Bending a (111) membrane: which modulus counts

A circular gallium arsenide membrane has its faces parallel to (111) and its rim clamped. A uniform pressure p pushes on one face, and the deflection w₀ at the centre is wanted. A model cubic crystal with assumed compliances and without piezoelectric coupling stands in for gallium arsenide. The numbers below are therefore those of the model.

1. Conventions and premises

The indices 1, 2, 3 refer to the cube axes. The compliances are defined with the engineering shear strain γ = 2ε, so that

ε₁₁ = s11 σ₁₁ + s12 (σ₂₂ + σ₃₃),  ε₁₂ = (s44/2) σ₁₂,  (1)

and the other components follow by exchanging indices. With the abbreviation

S = s11 − s12 − s44/2  (2)

both parts of (1) combine into one line, without summation over i in the last term:

ε_ij = s12 δ_ij (σ₁₁ + σ₂₂ + σ₃₃) + (s44/2) σ_ij + S δ_ij σ_ii.  (3)

For S = 0 the last term drops out and the crystal is isotropic.

The assumed compliances are s11 = 0.012 GPa⁻¹, s12 = −0.004 GPa⁻¹ and s44 = 0.017 GPa⁻¹. The membrane has thickness h = 500 nm and radius R = 0.05 mm, and the pressure is p = 1000 Pa.

The membrane is treated as a thin plate in linear bending, free of residual stress. The premises are:

– The deflection is small, and the middle surface is not stretched.
– At height z above the middle surface the in-plane strains are −z times the second derivatives of w.
– The stress components that act on planes parallel to the faces are left out of the bending energy. This is the plane-stress premise.

If the in-plane response is isotropic with constants E and ν, integrating z² from −h/2 to h/2 gives h³/12 and hence the flexural rigidity

D = E h³ / [12 (1 − ν²)].  (4)

Equilibrium requires D∇⁴w = p. With w = 0 and dw/dr = 0 at r = R, the solution is

w(r) = p (R² − r²)² / (64 D),  w₀ = p R⁴ / (64 D).  (5)

The remaining task is to find the E and ν that belong in (4).

2. A wrong attempt

The following argument is wrong and leads to a wrong deflection. Its lines are numbered so that the fault can be located.

W1. The normal n = (1, 1, 1)/√3 is a threefold axis of the crystal. The in-plane response is therefore isotropic, and one pair E, ν describes the plate.

W2. The pair belongs to the axis that produces the isotropy. It is found by pulling the crystal along n.

W3. A tensile stress σ along n has all nine components σ_ij = σ/3. By (1), each diagonal strain is (s11 + 2 s12)σ/3 and each off-diagonal strain is s44 σ/6. The strain along n is the sum of all nine strain components divided by 3:

1/E_n = (s11 + 2 s12 + s44)/3.  (6)

W4. For a unit vector t perpendicular to n, the components of t add up to zero. The sum of t_i t_j over i ≠ j is then −1, and the strain along t is the diagonal strain minus the off-diagonal one. Per unit stress this is (2 s11 + 4 s12 − s44)/6, so that

ν_n = −(2 s11 + 4 s12 − s44) / [2 (s11 + 2 s12 + s44)].  (7)

W5. The assumed compliances give E_n = 143 GPa and ν_n = 0.214. From (4), D_n = 1.56 × 10⁻⁹ N m, and from (5), w₀ = 62.6 nm. This is the wrong answer.

3. The symptom

Cut a narrow strip from the membrane along e₁ = (1, −1, 0)/√2. This direction lies in the plane, because its components add up to zero. Bend the strip by moments at its two ends and leave its sides free. The stress at each height is then a simple tension or compression σ along e₁.

In cube axes this stress has the components σ₁₁ = σ₂₂ = σ/2 and σ₁₂ = −σ/2, and the others vanish. The law (1) gives

ε₁₁ = ε₂₂ = (s11 + s12) σ/2,  ε₁₂ = −s44 σ/4.

The strain along e₁ is (ε₁₁ + ε₂₂)/2 − ε₁₂. Per unit stress it equals

(2 s11 + 2 s12 + s44)/4 = 0.00825 GPa⁻¹.  (8)

The wrong attempt claims one modulus for every direction in the plane, and so it predicts 1/E_n = 0.00700 GPa⁻¹ for the same strip. The two values contradict each other. Since (8) follows from the definition of the compliances alone, the attempt must be at fault.

Another plausible check misses the fault. Under hydrostatic stress a cubic crystal has the linear compressibility s11 + 2 s12, and an isotropic solid has (1 − 2ν)/E. Equations (6) and (7) give (1 − 2ν_n)/E_n = s11 + 2 s12. The wrong pair thus reproduces the compressibility and still fails for the strip.

4. The faulty line

The fault is in W2. Line W1 is right, and W3 and W4 correctly calculate the response to a pull along n. But the isotropy in W1 concerns the response to stresses that lie in the plane. The constants E_n and ν_n describe the response to the normal stress σ_nn, and this component is absent from the bending energy under the plane-stress premise. The threefold axis tells that the in-plane constants do not depend on direction. It does not tell that they equal the constants along the axis.

5. The mended derivation

Take a second in-plane vector e₂ = (1, 1, −2)/√6 and turn the pair through an angle θ:

u = cos θ e₁ + sin θ e₂,  v = −sin θ e₁ + cos θ e₂.

The vectors u, v and n are orthonormal. All sums below run over the three cube axes.

Step 1: three sums. Since u is perpendicular to n, u₁ + u₂ + u₃ = 0. Squaring this and using Σu_i² = 1 gives

u₁u₂ + u₂u₃ + u₃u₁ = −1/2.

Squaring again produces the cross terms 2u₁u₂u₃(u₁ + u₂ + u₃), which vanish. Hence u₁²u₂² + u₂²u₃² + u₃²u₁² = 1/4, and

Σu_i⁴ = 1 − 2 · 1/4 = 1/2.  (9)

The three orthonormal vectors satisfy u_i² + v_i² + 1/3 = 1 for each i. Therefore

Σu_i²v_i² = Σu_i²(2/3 − u_i²) = 2/3 − 1/2 = 1/6.  (10)

Finally, du/dθ = v. Differentiating (9) with respect to θ gives 4Σu_i³v_i = 0, so that

Σu_i³v_i = 0.  (11)

The same argument for v, with dv/dθ = −u, gives Σv_i³u_i = 0.

Step 2: tension along u. The stress is σ_ij = σ u_i u_j. Inserting it in (3) and projecting the strain on u and v gives

ε_uu/σ = s12 + s44/2 + S Σu_i⁴ = s12 + s44/2 + S/2,
ε_vv/σ = s12 + S Σu_i²v_i² = s12 + S/6,
ε_uv/σ = S Σu_i³v_i = 0.

Call the first two results A and B. With (2) they become

A = (2 s11 + 2 s12 + s44)/4,  B = (2 s11 + 10 s12 − s44)/12.  (12)

The angle θ has dropped out. A agrees with the strip result (8), which was obtained for θ = 0.

Step 3: in-plane shear. The stress σ_ij = τ(u_i v_j + v_i u_j) has zero trace. It gives

γ_uv/τ = s44 + 4S Σu_i²v_i² = s44 + 2S/3,

while ε_uu and ε_vv vanish by (11) and its counterpart for v. From Step 2, 2(A − B) = s44 + 2S/3 as well. This is the relation 1/G = 2(1 + ν)/E of an isotropic sheet, so the in-plane law is isotropic for every combination of in-plane stresses.

Step 4: result. With E = 1/A and ν = −B/A,

E = 4 / (2 s11 + 2 s12 + s44),  (13)

ν = −(2 s11 + 10 s12 − s44) / [3 (2 s11 + 2 s12 + s44)].  (14)

These are the constants that belong in (4). They hold for a linearly elastic cubic crystal whose plate normal is [111], under plane stress.

Step 5: what happens out of the plane. The tension along u also produces a shear strain between u and n:

ε_un/σ = S Σu_i³/√3 = S sin 3θ / (3√2).  (15)

For S ≠ 0 this strain does depend on direction. The isotropy thus belongs to the in-plane strains and does not extend to the full strain tensor. Under plane stress the component σ_un is zero, so the shear (15) does no work and leaves the bending energy unchanged. In uniform bending it depends on z but not on the position in the plane. The displacement it causes then adds no in-plane strain.

6. The size of the error

The assumed compliances give E = 121 GPa and ν = 0.333. The rigidity is D = 1.42 × 10⁻⁹ N m, and the centre deflection is

w₀ = 68.8 nm,

compared with 62.6 nm in the wrong attempt. The wrong deflection is too small by 8.93 percent.

This error has a simple form. Write A_n = 1/E_n for the response along n to a unit stress along n, and B_n = −ν_n/E_n for the accompanying response across n. Under equal unit stresses along u, v and n, each of these directions strains by s11 + 2 s12. For the direction u, and for the direction n, this means

A + B + B_n = s11 + 2 s12,  A_n + 2B_n = s11 + 2 s12.

In the second equation the symmetry of the compliances was used: a unit stress along u or v strains n by as much as a unit stress along n strains u or v, which is B_n. Subtracting the two equations gives A + B = A_n + B_n, or

(1 − ν)/E = (1 − ν_n)/E_n.  (16)

The deflection (5) is proportional to (1 − ν²)/E = (1 + ν)(1 − ν)/E. By (16) the last two factors are common to both calculations, and

w₀(wrong)/w₀(right) = (1 + ν_n)/(1 + ν) = 0.911.  (17)

The sign follows from S. Applying (3) to a pull along n, where Σn_i⁴ = 1/3, gives A_n = s12 + s44/2 + S/3. Hence

1/E − 1/E_n = S/6.  (18)

The model has S = 0.00750 GPa⁻¹, which is positive, so E_n exceeds E. The common value in (16) is positive because equal tension along u and v stores positive energy. A larger modulus therefore goes with a smaller Poisson ratio, ν_n < ν, and (17) is below 1. For a crystal with S < 0 the same argument reverses the sign of the error. For S = 0 the error vanishes.

The size of the error also depends on the shape into which the plate is bent. Let κ_u and κ_v be the curvatures along u and v. The moment per unit width along u is D(κ_u + νκ_v), and for the free strip it is E h³κ_u/12. The ratio of wrong to right bending stiffness is then:

– Spherical bending, κ_v = κ_u: the stiffness is proportional to E/(1 − ν), and the ratio is 1.
– Cylindrical bending, κ_v = 0: the stiffness is proportional to E/(1 − ν²), and the ratio is 1.10.
– Narrow strip with free sides: the stiffness is proportional to E, and the ratio is 1.18.
– Saddle, κ_v = −κ_u: the stiffness is proportional to E/(1 + ν), and the ratio is 1.29.

Spherical bending hides the slip completely, by (16). A test that bends the plate equally in both directions therefore cannot tell the wrong pair from the right one. The strip can, and so can the saddle, where the ratio is the largest of the four.

Correcting only the Poisson ratio does worse for the clamped membrane than the original slip. If ν is taken from (14) but the modulus is still E_n, the deflection is too small by the factor E/E_n = 0.848, an error of 15.2 percent. In the original slip the wrong Poisson ratio offsets part of the error in the modulus. Both constants have to come from the in-plane response, (13) and (14).

Both curves pass through 1 at s44 = 0.032 GPa⁻¹, where S = 0 and the error changes sign. They show the ratio of wrong to right centre deflection against s44, for the original slip and for the calculation with only ν corrected, with s11 = 0.012 GPa⁻¹ and s12 = −0.004 GPa⁻¹ held fixed. On either side of the crossing, correcting only ν leaves the ratio farther from 1 than the original slip does.

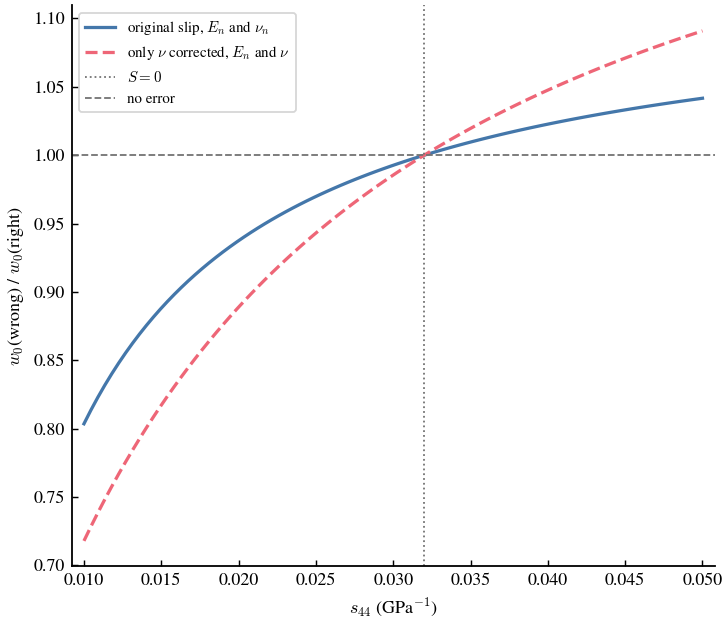

